# Midpoint symmetric linearisation and its cubic error

In the charge-sheet model of a long n-channel MOSFET, let the surface potential run from $\psi_0$ at the source to $\psi_L$ at the drain, and put $D=\psi_L-\psi_0$ and $\psi_m=(\psi_0+\psi_L)/2$. Replacing the inversion charge by its tangent at the midpoint $\psi_m$ gives the drain current

$$I_m=\mu\frac WL\,D\,\big[\,|Q_i(\psi_m)|+\alpha_mC_{ox}\phi_t\,\big],\qquad \alpha_m=1+\frac{\gamma}{2\sqrt{\psi_m}}.\tag{1}$$

This form is symmetric in source and drain, and its error is cubic in $D$. The omitted drift integral is $\gamma C_{ox}D^3/(96\,\psi_m^{3/2})$ to leading order.

### 1. At "charge-sheet model": the premises

The channel has width $W$ and runs from the source at $x=0$ to the drain at $x=L$. Voltages are referred to the neutral p-type body, and the surface potential $\psi(x)$ is positive towards inversion. Charges and capacitances are per unit area. The elementary charge is $e$, and $\phi_t=k_BT/e$. The current $I_D$ is positive when conventional current enters the drain. Six premises fix the range of validity.

- The channel is gradual: at each $x$ the electrostatics is one-dimensional, normal to the surface. The gate is an equipotential, and the oxide capacitance $C_{ox}$ and flat-band voltage $V_{FB}$ are constants.
- The body has permittivity $\varepsilon_s$ and a uniform density $N_A$ of ionised acceptors. Its depletion layer holds no mobile carriers and ends abruptly.
- The electrons form a surface sheet of zero thickness and charge $Q_i$. Along the whole channel $\psi>0$ and $Q_i<0$.
- The electrons are non-degenerate and have a constant mobility $\mu$ at a uniform temperature $T$. By the Einstein relation their diffusion coefficient is $\mu\phi_t$.
- The state is steady, with no generation, recombination, gate current or body current, so $I_D$ does not depend on $x$.
- At a given gate voltage, one smooth function $f$ ties both end potentials to their terminal voltages: $\psi_0=f(V_{SB})$ and $\psi_L=f(V_{DB})$.

### 2. At "inversion charge": where the curvature comes from

Poisson's equation across a depletion layer of depth $w$ gives $\psi=eN_Aw^2/(2\varepsilon_s)$. The depletion charge is therefore

$$Q_b=-eN_Aw=-\gamma C_{ox}\sqrt\psi,\qquad \gamma=\frac{\sqrt{2e\varepsilon_sN_A}}{C_{ox}}.$$

Write $V_G=V_{GB}-V_{FB}$. The oxide takes the voltage $V_G-\psi$, so the gate carries the charge $C_{ox}(V_G-\psi)$. Neutrality requires this charge, $Q_b$ and $Q_i$ to sum to zero. The magnitude of the inversion charge, expressed as a voltage, is then

$$q(\psi)\equiv\frac{|Q_i|}{C_{ox}}=V_G-\psi-\gamma\sqrt\psi .\tag{2}$$

Its first two derivatives are

$$q'(\psi)=-\alpha(\psi),\quad \alpha(\psi)=1+\frac{\gamma}{2\sqrt\psi},\qquad q''(\psi)=\frac{\gamma}{4\psi^{3/2}}.\tag{3}$$

Thus $q$ is decreasing and convex, and all its curvature comes from the depletion charge. Substituting $w$ shows that $\alpha=1+(\varepsilon_s/w)/C_{ox}$: raising $\psi$ at fixed gate voltage removes electrons through the oxide capacitance and the depletion capacitance in parallel. Subscripts $0$, $m$ and $L$ on $q$ and $\alpha$ denote values at $\psi_0$, $\psi_m$ and $\psi_L$.

### 3. At "drain current": the quantity being approximated

With sheet density $n_s=|Q_i|/e$, the electron flux per unit width towards the drain is $\mu n_s\,d\psi/dx-\mu\phi_t\,dn_s/dx$. Electrons that leave through the drain make a conventional current that enters it. Multiplying the flux by $eW$ and using (3) gives

$$I_D=\mu WC_{ox}\left(q\frac{d\psi}{dx}-\phi_t\frac{dq}{dx}\right)=\mu WC_{ox}\,(q+\alpha\phi_t)\frac{d\psi}{dx}.\tag{4}$$

The factor $q+\alpha\phi_t$ is positive. For nonzero current $\psi(x)$ is therefore monotonic and can serve as the integration variable. Integration from source to drain turns the left side into $I_DL$, so

$$I_D=KJ,\qquad K=\mu C_{ox}\frac WL,\qquad J=\int_{\psi_0}^{\psi_L}q\,d\psi+\phi_t(q_0-q_L).\tag{5}$$

The reduced current $J$ has the dimension of a voltage squared. Its first term is drift and its second is diffusion. Inserting (2), with $\psi_L^2-\psi_0^2=2\psi_mD$, gives

$$J=(V_G-\psi_m)D-\tfrac23\gamma\big(\psi_L^{3/2}-\psi_0^{3/2}\big)+\phi_t\big[D+\gamma(\sqrt{\psi_L}-\sqrt{\psi_0})\big].\tag{6}$$

Every error below is this charge-sheet value minus the approximation to it.

### 4. At "tangent": the step that yields the formula

Put $u=\psi-\psi_m$, which runs from $-D/2$ to $D/2$, and split the charge into its tangent and a remainder:

$$q=q_m-\alpha_mu+r(u).$$

The part of (2) that is linear in $\psi$ is reproduced by the tangent. What remains is

$$r(u)=\gamma\left[\sqrt{\psi_m}+\frac{u}{2\sqrt{\psi_m}}-\sqrt{\psi_m+u}\right]=\frac{\gamma\,(\sqrt\psi-\sqrt{\psi_m})^2}{2\sqrt{\psi_m}}.\tag{7}$$

The second form follows by expanding the square and using $\psi=\psi_m+u$. It shows that $r\ge0$, so the tangent nowhere exceeds the charge.

Now drop $r$ in both terms of (5). In the drift integral the constant $q_m$ contributes $q_mD$, and the odd term $-\alpha_mu$ integrates to zero over the symmetric interval. In the diffusion term the tangent has the end values $q_m\pm\alpha_mD/2$, whose difference is $\alpha_mD$. Hence

$$J_m=D\,(q_m+\alpha_m\phi_t),\tag{8}$$

and $I_m=KJ_m$ is (1). The two parts add because the charge falls in the direction in which the potential rises, so drift and diffusion move electrons the same way. Their ratio in (8) is $q_m/(\alpha_m\phi_t)$. No condition has been placed on this ratio, so the derivation covers currents dominated by either mechanism.

### 5. At "omitted drift integral": the origin of the 96

Keeping $r$ in (5) gives $J=J_m+R_{\rm dr}+R_{\rm df}$, with

$$R_{\rm dr}=\int_{-D/2}^{D/2}r(u)\,du,\qquad R_{\rm df}=\phi_t\big[r(-D/2)-r(D/2)\big].\tag{9}$$

Neither remainder contains $V_G$ once the end potentials are fixed. To expand them, define

$$\eta=\frac{D}{2\psi_m}=\frac{\psi_L-\psi_0}{\psi_L+\psi_0}.$$

Both end potentials are positive, so $|\eta|<1$. The binomial series of $\sqrt{1+u/\psi_m}$ then converges uniformly on $|u|\le|D|/2$ and may be integrated term by term. Its first two terms cancel in (7), leaving

$$r(u)=\gamma\sqrt{\psi_m}\sum_{n\ge2}c_n\left(-\frac{u}{\psi_m}\right)^n,\qquad c_n=\left|\binom{1/2}{n}\right|.\tag{10}$$

The coefficients obey $c_{n+1}/c_n=(2n-1)/(2n+2)$. They are positive and decreasing, and begin with $c_2=\frac18$, $c_3=\frac1{16}$, $c_4=\frac5{128}$ and $c_5=\frac7{256}$.

Odd powers of $u$ integrate to zero. The even powers $n=2k$ give

$$R_{\rm dr}=\gamma\psi_m^{3/2}\sum_{k\ge1}\frac{2c_{2k}}{2k+1}\eta^{2k+1}=\frac{\gamma D^3}{96\,\psi_m^{3/2}}\left(1+\frac{3}{16}\eta^2+\dots\right).\tag{11}$$

The leading term is the product of the coefficient $\gamma/(8\psi_m^{3/2})$ of $u^2$ and the integral of $u^2$, which is $D^3/12$. That accounts for $96=8\times12$. Multiplication by $C_{ox}$ gives the omitted part of $\int|Q_i|\,d\psi$ stated at the outset, and a further factor $\mu W/L$ turns it into a current.

### 6. At "cubic": diffusion contributes at the same order

The difference of end values in (9) removes the even powers of (10) and doubles the odd ones:

$$R_{\rm df}=\gamma\phi_t\sqrt{\psi_m}\sum_{k\ge1}2c_{2k+1}\eta^{2k+1}=\frac{\gamma\phi_tD^3}{64\,\psi_m^{5/2}}\left(1+\frac{7}{16}\eta^2+\dots\right).\tag{12}$$

Adding (11) and (12) gives the error of (1) at fixed $\psi_m$:

$$I_D-I_m=\mu\frac WL\,\frac{\gamma C_{ox}D^3}{96\,\psi_m^{3/2}}\left(1+\frac{3\phi_t}{2\psi_m}\right)+O(D^5).\tag{13}$$

The diffusion remainder is thus $3\phi_t/(2\psi_m)$ times the drift remainder at leading order, and this ratio does not fall as $D$ is reduced. Every term of both series has the sign of $D$, so $|I_m|<|I_D|$ whenever $D\ne0$. At fixed $\psi_m$ and $V_G$, the current $I_D$ is an odd function of $D$, and (1) is the first term of its Taylor series.

### 7. At "to leading order": bounds on the higher terms

Let $F_{\rm dr}$ and $F_{\rm df}$ be the factors in parentheses in (11) and (12), each the ratio of a remainder to its cubic term. Evaluating (9) with the first form of (7) sums the two series:

$$F_{\rm dr}=\frac{24\eta-8\big[(1+\eta)^{3/2}-(1-\eta)^{3/2}\big]}{\eta^3},\qquad F_{\rm df}=\frac{8\big[\sqrt{1+\eta}-\sqrt{1-\eta}-\eta\big]}{\eta^3}.\tag{14}$$

Each is a power series in $\eta^2$ with positive, decreasing coefficients. Stopping after the $\eta^2$ term gives a lower bound. Replacing all later coefficients by that of $\eta^2$ gives a geometric series and an upper bound:

$$\frac{3\eta^2}{16}\le F_{\rm dr}-1\le\frac{3\eta^2}{16(1-\eta^2)},\qquad \frac{7\eta^2}{16}\le F_{\rm df}-1\le\frac{7\eta^2}{16(1-\eta^2)}.\tag{15}$$

The expansion parameter is therefore $\eta^2$, and $D$ need not be small compared with $\phi_t$. Both factors increase with $|\eta|$, so their limits at $|\eta|\to1$ bound them over the whole range of the premises. From (14), $F_{\rm dr}<24-16\sqrt2\approx$ 1.37 and $F_{\rm df}<8(\sqrt2-1)\approx$ 3.31.

### 8. At "error": absolute and relative

Since $J_m$ itself contains one factor of $D$, the relative error is quadratic:

$$\delta\equiv\frac{I_D-I_m}{I_m}=\frac{\gamma D^2}{96\,\psi_m^{3/2}}\;\frac{F_{\rm dr}+\dfrac{3\phi_t}{2\psi_m}F_{\rm df}}{q_m+\alpha_m\phi_t}.\tag{16}$$

The gate voltage enters through $q_m$, and it can be eliminated from a bound. The charge is positive at the end with the higher potential. From there to the midpoint it grows by more than $|D|/2$, because $\alpha>1$. Hence $q_m+\alpha_m\phi_t>|D|/2+\phi_t$, and for $D\ne0$

$$0<\delta<\frac{\gamma D^2}{48\,\psi_m^{3/2}\,(|D|+2\phi_t)}\left(F_{\rm dr}+\frac{3\phi_t}{2\psi_m}F_{\rm df}\right).\tag{17}$$

For given end potentials this holds at every gate voltage that the premises allow.

### 9. At "midpoint": why this point and no other

Take the tangent at an arbitrary potential $p>0$, namely $q(p)-\alpha(p)(\psi-p)$. The mean of a linear function over the interval is its value at $\psi_m$, so (5) gives

$$J_p=D\big[q(p)-\alpha(p)(\psi_m-p)\big]+\alpha(p)\phi_tD.\tag{18}$$

Call the errors of its drift and diffusion parts $E_{\rm dr}(p)$ and $E_{\rm df}(p)$, and let $D>0$. A convex function lies above its tangents, so $E_{\rm dr}>0$. On differentiating the square bracket, the terms $q'$ and $\alpha$ cancel by (3), and $\alpha'=-q''$ leaves

$$\frac{dE_{\rm dr}}{dp}=D\,q''(p)\,(p-\psi_m).$$

This derivative is negative below $\psi_m$ and positive above it. Among all tangents, the one at the midpoint has the smallest drift error, at any admissible $D$.

To see what another choice costs, put $p=\psi_m+\lambda D$ with $\lambda$ fixed. The charge exceeds this tangent by $\frac12q''(\psi_m)(u-\lambda D)^2$ at leading order, and $(u-\lambda D)^2$ integrates to $D^3(\frac1{12}+\lambda^2)$. For diffusion, $E_{\rm df}=R_{\rm df}+\phi_tD[\alpha_m-\alpha(p)]$, where $\alpha_m-\alpha(p)=q''(\psi_m)\lambda D+O(D^2)$. Therefore

$$E_{\rm dr}=\frac{(1+12\lambda^2)\,\gamma D^3}{96\,\psi_m^{3/2}}+O(D^4),\qquad E_{\rm df}=\frac{\lambda\gamma\phi_tD^2}{4\,\psi_m^{3/2}}+O(D^3).\tag{19}$$

A tangent at either end has $\lambda=\pm\frac12$ and four times the leading drift error. Any $\lambda\ne0$ also brings in a quadratic diffusion error. Within this family, the total error is cubic if and only if $\lambda=0$.

### 10. At "symmetric": exchanging source and drain

By the last premise, exchanging $V_{SB}$ and $V_{DB}$ exchanges $\psi_0$ and $\psi_L$. This reverses $D$ and leaves $\psi_m$, $q_m$ and $\alpha_m$ unchanged, so both (6) and (8) change sign and keep their magnitude.

In particular, set $V_{SB}=V_c-V_x$ and $V_{DB}=V_c+V_x$ at fixed $V_c$. Then $D$ is a smooth odd function of $V_x$, and $\psi_m$ is a smooth even one. The current $I_m$ is smooth and odd, so its even derivatives vanish at $V_x=0$. By (13) its first and second derivatives there equal those of $I_D$.

For the source tangent, the same exchange turns $J_{\psi_0}$ into $-J_{\psi_L}$. Symmetry would require the two end tangents to give the same current, whereas (18) gives

$$J_{\psi_0}-J_{\psi_L}=D(q_0-q_L)-\tfrac12(\alpha_0+\alpha_L)D^2+\phi_tD(\alpha_0-\alpha_L).$$

Write $a=\sqrt{\psi_0}$ and $b=\sqrt{\psi_L}$, so that $b-a=D/(a+b)$. Inserting $q_0-q_L=D+\gamma(b-a)$, $\alpha_0=1+\gamma/(2a)$ and $\alpha_L=1+\gamma/(2b)$ yields

$$J_{\psi_0}-J_{\psi_L}=\frac{\gamma D^2}{2ab(a+b)}\left[\phi_t-\frac{(b-a)^2}{2}\right].\tag{20}$$

This is nonzero unless $D=0$ or $(b-a)^2=2\phi_t$.

Taking the tangent at whichever end has the lower potential restores the sign reversal, but $\lambda$ then switches from $\frac12$ to $-\frac12$ as $D$ rises through zero. By (19) the resulting reduced current is $J+\gamma\phi_tD|D|/(8\psi_m^{3/2})+O(|D|^3)$. Its second derivative with respect to $D$, at fixed $\psi_m$, jumps by $\gamma\phi_t/(2\psi_m^{3/2})$ at $D=0$. The midpoint form needs no switch and has no such jump.

### 11. At $Q_i(\psi_m)$: which charge is meant

The charge at $\psi_m$ differs from the mean of the two end charges. By (10),

$$\frac{q_0+q_L}{2}-q_m=\frac{r(-D/2)+r(D/2)}{2}=\frac{\gamma D^2}{32\,\psi_m^{3/2}}+O(D^4).$$

Using that mean in place of $q_m$ changes the coefficient of the drift error from $\frac1{96}$ to $\frac1{96}-\frac1{32}=-\frac1{48}$. The leading drift error doubles and reverses sign.

Nor does $\psi_m$ lie halfway along the channel. With the tangent in (4), the factor $q+\alpha\phi_t$ becomes $\alpha_m(H-u)$, where $H=q_m/\alpha_m+\phi_t$. Suppose $H>|D|/2$, so that this factor stays positive. Then $dx$ is proportional to $(H-u)\,du$, and the position $x_m$ at which $u=0$ satisfies

$$\frac{x_m}{L}=\frac{\int_{-D/2}^{0}(H-u)\,du}{\int_{-D/2}^{D/2}(H-u)\,du}=\frac12+\frac{D}{8H}.\tag{21}$$

For $D>0$ the potential midpoint lies in the drain half of the channel.

### 12. The result in numbers

Take a silicon nMOS transistor with $\gamma=$ 0.4 V$^{1/2}$ and $D=$ 0.5 V. The remaining parameters are assumed, and the results are those of this model device: $T=$ 300 K, $\psi_0=$ 1.0 V, $V_G=$ 2.2 V, $\mu=$ 300 cm²/(V s), $W/L=$ 10, and an oxide of thickness 5 nm and relative permittivity 4.

These give $\phi_t=$ 25.85 mV, $C_{ox}=$ 0.708 µF/cm² and $K=$ 2.125 mA/V². With the compiled static dielectric constant of silicon, 11.7 (Ioffe Institute), the given $\gamma$ corresponds to $N_A=$ 2.42 × 10¹⁷ cm⁻³.

The drain end has $\psi_L=$ 1.50 V. The end charges $q_0=$ 0.800 V and $q_L=$ 0.210 V are positive, as the premises require. At the midpoint, $\psi_m=$ 1.25 V, $q_m=$ 0.5028 V and $\alpha_m=$ 1.179, and $\eta=$ 0.200. Since $H=$ 0.452 V exceeds $D/2$, (21) applies and gives $x_m/L=$ 0.638.

The leading omitted drift integral, divided by $C_{ox}$, is $\gamma D^3/(96\psi_m^{3/2})=$ 3.73 × 10⁻⁴ V². The full remainder is 3.76 × 10⁻⁴ V², so $F_{\rm dr}=$ 1.00761, between the bounds 1.00750 and 1.00781 from (15). The currents are as follows.

| Quantity | Current (µA) |
|---|---|
| Drift part of (1) | 534.212 |
| Diffusion part of (1) | 32.381 |
| Midpoint current $I_m$ | 566.593 |
| Cubic drift term of (13) | 0.792 |
| Cubic diffusion term of (13) | 0.025 |
| $I_m$ plus both cubic terms | 567.410 |
| Charge-sheet current $I_D$ from (6) | 567.416 |

The relative error is $\delta=$ 0.145 %, below the bound of 0.281 % from (17). The two cubic terms supply 99.2 % of the difference $I_D-I_m$.

Subtracting (18) from (6), part by part, compares the three tangents at this bias.

| Tangent at | Drift error (µA) | Diffusion error (µA) | Sum (µA) |
|---|---|---|---|
| $\psi_0$ | 3.759 | -0.555 | 3.204 |
| $\psi_m$ | 0.798 | 0.025 | 0.823 |
| $\psi_L$ | 2.774 | 0.453 | 3.227 |

The diffusion errors of the end tangents have opposite signs, as in (19). Their sums nearly coincide because $(b-a)^2/2=$ 25.26 mV lies close to $\phi_t$, so that the two terms in the bracket of (20) nearly cancel at this bias. The total error of the source tangent is 3.89 times that of the midpoint form, and the total error of the drain tangent is 3.92 times that of the midpoint form.

The midpoint error falls as $D^3$ when $D$ is reduced, while the errors of the end tangents turn towards the slower $D^2$ law of their diffusion terms in (19). The figure shows the magnitude of each total error on logarithmic axes, with $\psi_0=$ 1.0 V, $V_G=$ 2.2 V and the device parameters held fixed. The narrow dip of the source curve near $D=3\phi_t=$ 78 mV is a change of sign, where its drift and diffusion errors cancel.

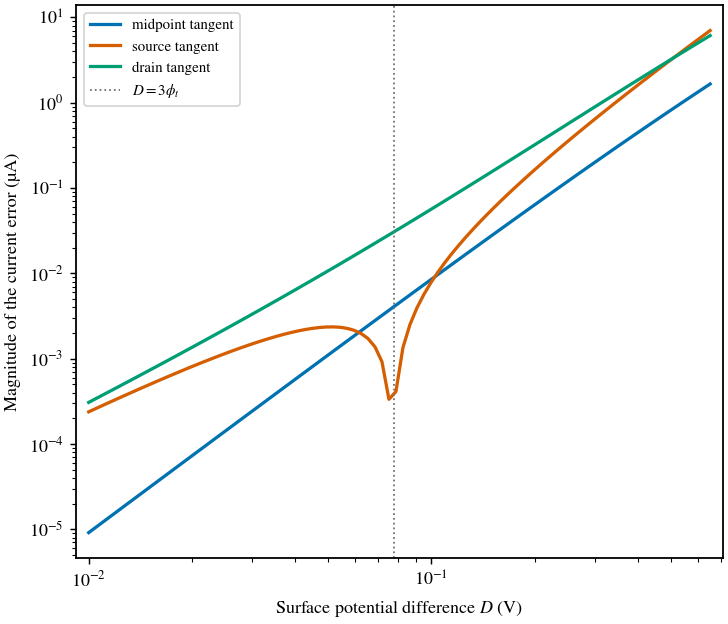

